\section*{Infrequent metadynamics and the time-dependent rate correction}

A bias potential that fills a metastable basin shortens the time a trajectory needs to leave it. We derive how the unbiased rate constant $k_0$ is recovered from the biased escape times, first for a bias that is absent at the transition state and then for one that lifts the transition state as well.

\subsection*{Premises and conventions}

The system is classical, with coordinates $x$, momenta $p$ and Hamiltonian $H$. A thermostat maintains the canonical distribution at temperature $T$, and $\beta=1/k_BT$. A reaction coordinate $q(x)$ separates the reactant basin $A$, where $q<0$, from the product side, where $q>0$. Each run starts from equilibrium in $A$ at $t=0$ and ends with its first escape, at the time $t_e$.

The bias $V(s,t)$ is added to $H$. It acts on a collective variable $s(x)$, which need not coincide with $q$. In metadynamics it is a sum of hills placed at the values of $s$ visited at the times $t_n=n\,\Delta t$, $n=1,2,\dots$:
\begin{equation}
V(s,t)=\sum_{t_n<t} w_n\,G\bigl(s-s(t_n)\bigr).
\end{equation}
The heights $w_n$ are positive and the hill shape $G\ge 0$ has a finite range, so $V\ge 0$ and $V(s,0)=0$. The deposition is called infrequent when $\Delta t$ is long compared with the duration of one barrier crossing. The derivation uses the following three properties of the biased dynamics, and it is carried out in the limit in which their strong inequalities hold.

\begin{description}
\item[P1, rare escape.] With the bias frozen at any instant, the basin equilibrates, and a trajectory launched from $q=0$ commits to one side, within a time $\tau_r$. The escape rate constant $k$ obeys $k\tau_r\ll 1$. Escape is then a memoryless event, and $k$ is the plateau value of the reactive flux correlation function.
\item[P2, slow growth.] There is a window $\delta t$, with $\tau_r\ll\delta t\ll 1/k$, over which $\beta V$ changes by much less than one at each $s$. Over this window the time average of $e^{\beta V}$ along the run equals its equilibrium average in $A$ at the frozen bias.
\item[P3, no bias at the transition state.] $V$ vanishes in the transition region. This region consists of the surface $q=0$ and the configurations that trajectories launched from it visit before they commit.
\end{description}

\subsection*{The rate constant under a frozen bias}

Let $\chi_V(x,p)$ be the probability that a trajectory started at $(x,p)$ under the frozen bias commits to the product side. A dot denotes a time derivative and $\theta$ is the unit step. By P1 the reactive flux formula applies:
\begin{equation}\label{eq:flux}
k_V=\frac{1}{Z_V}\int dx\,dp\;e^{-\beta(H+V)}\,\delta(q)\,\dot q\,\chi_V ,
\qquad
Z_V=\int dx\,dp\;e^{-\beta(H+V)}\,\theta(-q).
\end{equation}
Setting $V=0$ defines $k_0$, $Z_0$ and $\chi_0$.

To cover both cases at once, let the bias have a uniform value $V^\ddagger$ throughout the transition region; P3 is the case $V^\ddagger=0$. A uniform potential exerts no force. The trajectories launched from $q=0$ therefore follow the unbiased dynamics until they commit, and $\chi_V=\chi_0$. The delta function confines the flux integral to $q=0$, where $e^{-\beta V}=e^{-\beta V^\ddagger}$ is a constant that can be taken outside. The integral that remains is $k_0Z_0$, so
\begin{equation}\label{eq:ratio}
k_V=k_0\,e^{-\beta V^\ddagger}\,\frac{Z_0}{Z_V}.
\end{equation}
Recrossings are contained in $\chi$. They are the same with and without the bias, so Eq.~\eqref{eq:ratio} does not require a transmission coefficient of one.

The ratio of partition functions is an average over the biased basin. In that average the factor $e^{\beta V}$ cancels the bias in the Boltzmann weight:
\begin{equation}\label{eq:alpha}
\alpha\equiv\bigl\langle e^{\beta V}\bigr\rangle_V
=\frac{1}{Z_V}\int dx\,dp\;e^{-\beta(H+V)}\,e^{\beta V}\,\theta(-q)
=\frac{Z_0}{Z_V}.
\end{equation}
We call $\alpha$ the acceleration factor; $V\ge0$ implies $\alpha\ge1$. By P2 the basin stays in equilibrium with the growing bias, and the rate at time $t$ is that of the bias frozen at $t$:
\begin{equation}\label{eq:kt}
k(t)=k_0\,\alpha(t)\,e^{-\beta V^\ddagger(t)}.
\end{equation}
Adding a constant to $V$ everywhere multiplies $\alpha$ and $e^{-\beta V^\ddagger}$ by reciprocal factors and leaves $k$ unchanged.

\subsection*{Rescaled times are exponential}

Under P3, Eq.~\eqref{eq:kt} reads $k(t)=k_0\alpha(t)$. We give each run its own clock,
\begin{equation}\label{eq:tau}
\tau(t)=\int_0^t e^{\beta V(s(t'),t')}\,dt'=\int_0^t\alpha(t')\,dt' .
\end{equation}
The first form is computed from the recorded trajectory. The second follows by cutting the run into windows $\delta t$, each of which contributes $\alpha\,\delta t$ by P2. Since $\alpha\ge1$, the clock increases strictly and without bound, so each value of $\tau$ belongs to one value of $t$.

The hills fall at different places in different runs, so $\alpha(t)$ depends on the history of the run. Given that history, a run that has survived to $t$ escapes in the next interval $dt$ with probability
\begin{equation}
k(t)\,dt=k_0\,\alpha(t)\,dt=k_0\,d\tau .
\end{equation}
The history has dropped out of the last expression. Every surviving run has the same probability of escape per unit of rescaled time, and the fraction $P$ of runs that survive to the clock reading $\tau$ obeys $dP/d\tau=-k_0P$ with $P(0)=1$. For the rescaled escape time $\tau_e=\tau(t_e)$ this gives
\begin{equation}\label{eq:exp}
\operatorname{Prob}(\tau_e>\tau)=e^{-k_0\tau},
\qquad
\langle\tau_e\rangle=\int_0^\infty e^{-k_0\tau}\,d\tau=\frac{1}{k_0}.
\end{equation}
Brackets without a subscript denote an average over runs. Equation~\eqref{eq:exp} holds for any deposition schedule that satisfies P1--P3. The standard deviation of an exponential variable equals its mean, so the average of $\tau_e$ over $N$ independent runs estimates $1/k_0$ without systematic error and with a relative standard deviation $1/\sqrt N$.

\subsection*{A barrier that falls more slowly than the bias grows}

We now keep P1 and P2 and let the bias reach the transition region. Define the bias level of the basin as $V_A=k_BT\ln\alpha$. By Eq.~\eqref{eq:alpha} it is the rise of the basin free energy $-k_BT\ln Z_V$. Equation~\eqref{eq:kt} becomes $k=k_0\,e^{\beta(V_A-V^\ddagger)}$, so $V_A-V^\ddagger$ is the amount by which the barrier has fallen. P3 is replaced by a new premise.

\begin{description}
\item[P4, linear growth with efficiency $g$.] In every run, and for as long as it lasts, $V_A=rt$ and $V^\ddagger=(1-g)\,rt$, with constants $r>0$ and $0<g\le1$.
\end{description}

The growth rate $r$ can be read from the runs, because $\alpha$ is a time average along them. The efficiency $g$ is an unknown, and $g=1$ restores P3. The barrier falls as $grt$, and therefore
\begin{equation}\label{eq:hazard}
k(t)=k_0\,e^{bt},\qquad b=\frac{gr}{k_BT}.
\end{equation}
The probability $S(t)$ of surviving to the simulation time $t$ obeys $dS/dt=-k(t)S$ with $S(0)=1$. Integrating $d\ln S=-k_0e^{bt}\,dt$ gives
\begin{equation}\label{eq:S}
S(t)=\exp\!\left[-\frac{k_0}{b}\left(e^{bt}-1\right)\right].
\end{equation}
For $b\to0$ at fixed $t$ the exponent tends to $-k_0t$, which is the unbiased decay.

The probability density of escape times is $f=-dS/dt=kS$. Its logarithmic derivative is
\begin{equation}
\frac{d\ln f}{dt}=b-k_0\,e^{bt}.
\end{equation}
The right side decreases strictly with $t$, so $f$ has a single maximum. For $b\le k_0$ the derivative is negative at all $t>0$ and the maximum lies at $t=0$. For $b>k_0$ the derivative vanishes at the most probable escape time
\begin{equation}\label{eq:mode}
t^*=\frac{1}{b}\ln\frac{b}{k_0}.
\end{equation}
At this time $k(t^*)=b$: escape is most probable when the rate has caught up with its own logarithmic growth rate. At $t^*$ the condition $k\tau_r\ll1$ of P1 thus becomes $b\tau_r\ll1$.

For the moments we introduce $\varepsilon=k_0/b$ and the variable $u=\varepsilon\,(e^{bt_e}-1)$. It increases with $t_e$, and Eq.~\eqref{eq:S} shows that it exceeds a value $u_0$ with probability $e^{-u_0}$. Hence $u$ has the density $e^{-u}$, and $bt_e=\ln(1+u/\varepsilon)$. One integration by parts yields
\begin{equation}\label{eq:mean}
\langle t_e\rangle=\frac1b\int_0^\infty e^{-u}\ln\!\left(1+\frac{u}{\varepsilon}\right)du
=\frac1b\int_0^\infty\frac{e^{-u}}{u+\varepsilon}\,du
=\frac{e^{\varepsilon}E_1(\varepsilon)}{b},
\end{equation}
where $E_1(\varepsilon)=\int_\varepsilon^\infty v^{-1}e^{-v}\,dv$ is the exponential integral.

Subtracting Eq.~\eqref{eq:mode} gives $b(t_e-t^*)=\ln(u+\varepsilon)$, which tends to $\ln u$ as $\varepsilon\to0$. Because $\langle u^z\rangle=\Gamma(1+z)$, the mean and variance of $\ln u$ are the first two derivatives of $\ln\Gamma(1+z)$ at $z=0$. These are $-\gamma_E$, with $\gamma_E$ Euler's constant, and $\pi^2/6$. The mean and the standard deviation $\sigma$ of the escape time therefore satisfy
\begin{equation}\label{eq:limit}
b\bigl(\langle t_e\rangle-t^*\bigr)\to-\gamma_E,
\qquad
b\,\sigma\to\frac{\pi}{\sqrt6}
\qquad(\varepsilon\to0).
\end{equation}
In this limit the width of the distribution fixes $b$, and its position then fixes $k_0$.

\subsection*{The error of the uncorrected clock}

Suppose that Eq.~\eqref{eq:tau} is applied to runs that obey P4. Then $\alpha=e^{\beta rt}$ and $\tau=(e^{\beta rt}-1)/\beta r$, so that $e^{bt}=(1+\beta r\tau)^g$. Substitution in Eq.~\eqref{eq:S} gives
\begin{equation}\label{eq:wrong}
\operatorname{Prob}(\tau_e>\tau)=\exp\Bigl\{-\varepsilon\bigl[(1+\beta r\tau)^g-1\bigr]\Bigr\}.
\end{equation}
The escape rate per unit of $\tau$ is minus the logarithmic derivative of this probability. With $\varepsilon g\beta r=k_0$ it equals $k_0(1+\beta r\tau)^{g-1}$. For $g<1$ it falls below $k_0$ as soon as $\tau>0$. The rescaled times are then not exponential, and their mean exceeds $1/k_0$.

The mean is the integral of Eq.~\eqref{eq:wrong} over $\tau$. We substitute $v=\varepsilon(1+\beta r\tau)^g$, for which $d\tau=b^{-1}\varepsilon^{-1/g}v^{1/g-1}\,dv$, and obtain
\begin{equation}\label{eq:error}
k_0\langle\tau_e\rangle=\varepsilon^{1-1/g}\,e^{\varepsilon}\,\Gamma(1/g,\varepsilon),
\qquad
\Gamma(m,\varepsilon)=\int_\varepsilon^\infty v^{m-1}e^{-v}\,dv .
\end{equation}
At $g=1$ we have $\Gamma(1,\varepsilon)=e^{-\varepsilon}$ and recover Eq.~\eqref{eq:exp}. For $g<1$ and $\varepsilon\to0$ the right side behaves as $\Gamma(1/g)\,(b/k_0)^{1/g-1}$. The lifetime is thus overestimated by a factor that grows as a power of $b/k_0$, and averaging over more runs does not reduce it.

\subsection*{The time-dependent rate correction}

The clock that matches Eq.~\eqref{eq:hazard} is
\begin{equation}\label{eq:clock}
\tau_g(t)=\int_0^t\alpha(t')^{\,g}\,dt'=\frac{e^{bt}-1}{b}.
\end{equation}
Since $k_0\tau_g(t_e)=u$, the corrected escape times are exponential with mean $1/k_0$.

This clock contains the unknown $b$, which we determine together with $k_0$ by maximum likelihood. Take $N$ independent runs, each followed until it escapes, with escape times $t_1,\dots,t_N$. The logarithm of the likelihood $L=\prod_i f(t_i)$ is
\begin{equation}
\ln L=N\ln k_0+b\sum_i t_i-k_0M(b),
\qquad
M(b)=\sum_i\int_0^{t_i}e^{bt}\,dt .
\end{equation}
Setting the derivative with respect to $k_0$ to zero gives $k_0=N/M(b)$. Inserting this in the condition that the derivative with respect to $b$ vanish gives the estimates, marked by hats:
\begin{equation}\label{eq:ml}
\frac{M'(\hat b)}{M(\hat b)}=\frac1N\sum_i t_i,
\qquad
\hat k_0=\frac{N}{M(\hat b)},
\qquad
\hat g=\frac{k_BT\,\hat b}{r}.
\end{equation}
The ratio $M'/M$ is the mean of $t$ under the positive weight $e^{bt}n(t)$, where $n(t)$ counts the runs that survive to $t$. Its derivative with respect to $b$ is the variance of $t$ under that weight, which is positive. The first of Eqs.~\eqref{eq:ml} therefore has at most one root, and such a root maximises the likelihood.

A second route uses two growth rates $r_1$ and $r_2$ that share the same $g$ and both give $b>k_0$. Multiplying Eq.~\eqref{eq:mode} by $r$ gives $rt^*=(k_BT/g)\ln(g\beta r/k_0)$. The unknown $k_0$ cancels in the difference between the two protocols, so
\begin{equation}
g=\frac{k_BT\,\ln(r_2/r_1)}{r_2t_2^*-r_1t_1^*},
\qquad
k_0=b_1\,e^{-b_1t_1^*},\qquad b_1=g\beta r_1 .
\end{equation}

\subsection*{Illustration: an ion leaving a NaCl kink site}

We model the detachment of an ion from a kink site into water at $T=300$~K as overdamped diffusion along its distance $s$ from the lattice position. The compiled lattice constant of NaCl is $a=5.64$~\AA\ (300~K, Wikipedia), which gives the rock-salt nearest-neighbour distance $d=a/2=2.82$~\AA. We assume that the barrier lies at $s=d$, so that $q=s-d$, and that the free energy profile is
\begin{equation}
W(s)=\Delta W\,\sin^2\frac{\pi s}{2d},\qquad 0\le s\le 2d .
\end{equation}
The boundary at $s=0$ reflects, and the ion counts as dissolved at $s=2d$. The barrier $\Delta W=0.5$~eV and the diffusion coefficient $D=1$~nm$^2$/ns are assumed parameters. The results below belong to this model and are not properties of real NaCl.

For overdamped motion over a barrier high compared with $k_BT$, Kramers' flux-over-population formula gives
\begin{equation}\label{eq:kramers}
k_0=D\left[\int_0^d e^{-\beta W}ds\int_0^{2d}e^{\beta W}ds\right]^{-1}
=\frac{D}{2d^2\,I_0(\beta\Delta W/2)^2}.
\end{equation}
The second form follows from $W=\tfrac12\Delta W\,[1-\cos(\pi s/d)]$ and the integral $\int_0^\pi e^{\pm z\cos\phi}\,d\phi=\pi I_0(z)$ for the modified Bessel function. With $\beta\Delta W=19.3$ we find $k_0=1.48$~ms$^{-1}$, a lifetime of $0.675$~ms.

\paragraph{First protocol, $g=1$.} We represent the accumulated hills by a bias that fills the basin to a level $E(t)<\Delta W$. It equals $\max(E-W,0)$ for $s<d$ and vanishes for $s\ge d$. Equation~\eqref{eq:alpha} becomes
\begin{equation}
\alpha=\int_0^d e^{-\beta W}ds\Big/\int_0^d e^{-\beta\max(W,E)}ds ,
\end{equation}
and $E(t)$ is chosen so that $\alpha=e^{\beta rt}$, with an assumed growth rate $r=5$~meV/ns. At the most probable escape time the acceleration factor is $\alpha=b/k_0=1.31 \times 10^{5}$. The level is then $E=0.347$~eV, which leaves a barrier of $5.9\,k_BT$.

We take the time of free diffusion across the basin, $d^2/D=79.5$~ps, as $\tau_r$. Then $b\tau_r=0.015$, so the relaxation is fast compared with both the growth of the bias and the escape at $t^*$. To test Eq.~\eqref{eq:kt}, we insert $W+V$ in the integrals of Eq.~\eqref{eq:kramers} and divide the resulting rate by $k_0\alpha$. The ratio is $0.994$ at $t^*$, and $0.967$ at the later time at which $S$ has dropped to $0.01$.

\paragraph{Second protocol, $g<1$.} We keep $r$ and assume an efficiency $g=0.8$. A part $(1-g)\,rt$ of the bias is spread uniformly over the whole range of $s$, barrier included, and the filling level is chosen so that $V_A=rt$ still holds. This bias satisfies P4 with $V^\ddagger=(1-g)\,rt$.

The table follows from Eqs.~\eqref{eq:hazard}, \eqref{eq:mode}, \eqref{eq:mean} and \eqref{eq:error}, with $\sigma$ taken from the limit in Eq.~\eqref{eq:limit}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $g=1$ & $g=0.8$ \\
\hline
$b$ (ns$^{-1}$) & $0.193$ & $0.155$ \\
most probable escape time $t^*$ (ns) & $60.9$ & $74.7$ \\
mean escape time $\langle t_e\rangle$ (ns) & $57.9$ & $71.0$ \\
standard deviation $\sigma$ (ns) & $6.63$ & $8.29$ \\
uncorrected mean $\langle\tau_e\rangle$ (ms) & $0.675$ & $11.0$ \\
\hline
\end{tabular}
\end{center}

In the first protocol the mean run is shorter than the unbiased lifetime by a factor of $1.17 \times 10^{4}$, and the rescaled times return that lifetime. In the second the mean run is longer than in the first by a factor of $1.23$, while the uncorrected clock overestimates the lifetime by a factor of $16.3$. The corrected clock of Eq.~\eqref{eq:clock}, applied to the same runs, has the mean $1/k_0=0.675$~ms.

How fast does the error of the uncorrected clock grow as the efficiency drops, and does a slower bias remove it? The plot shows $k_0\langle\tau_e\rangle$ from Eq.~\eqref{eq:error} against $g$ for three growth rates, at $T=300$~K and $k_0=1.48$~ms$^{-1}$: all curves reach one at $g=1$ and rise by orders of magnitude as $g$ falls to $1/2$. Slower growth helps only weakly, for at $g=0.8$ lowering $r$ from $5$ to $0.05$~meV/ns reduces the factor only from $16.3$ to $5.2$.

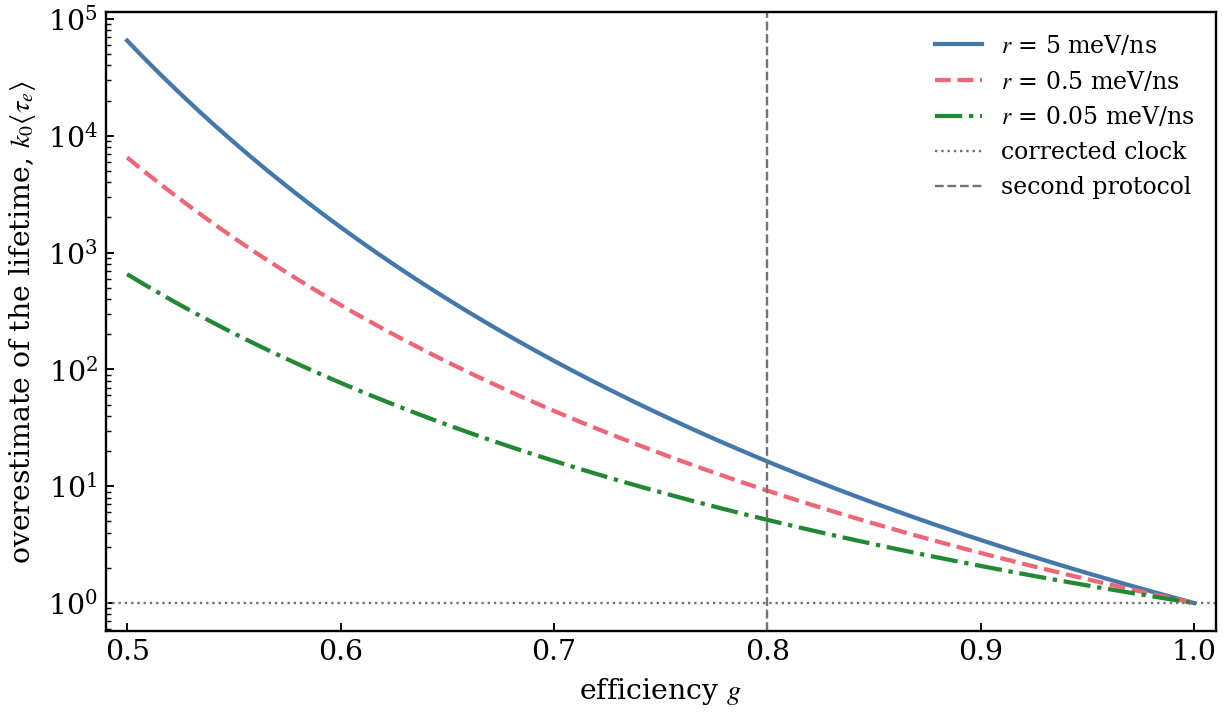

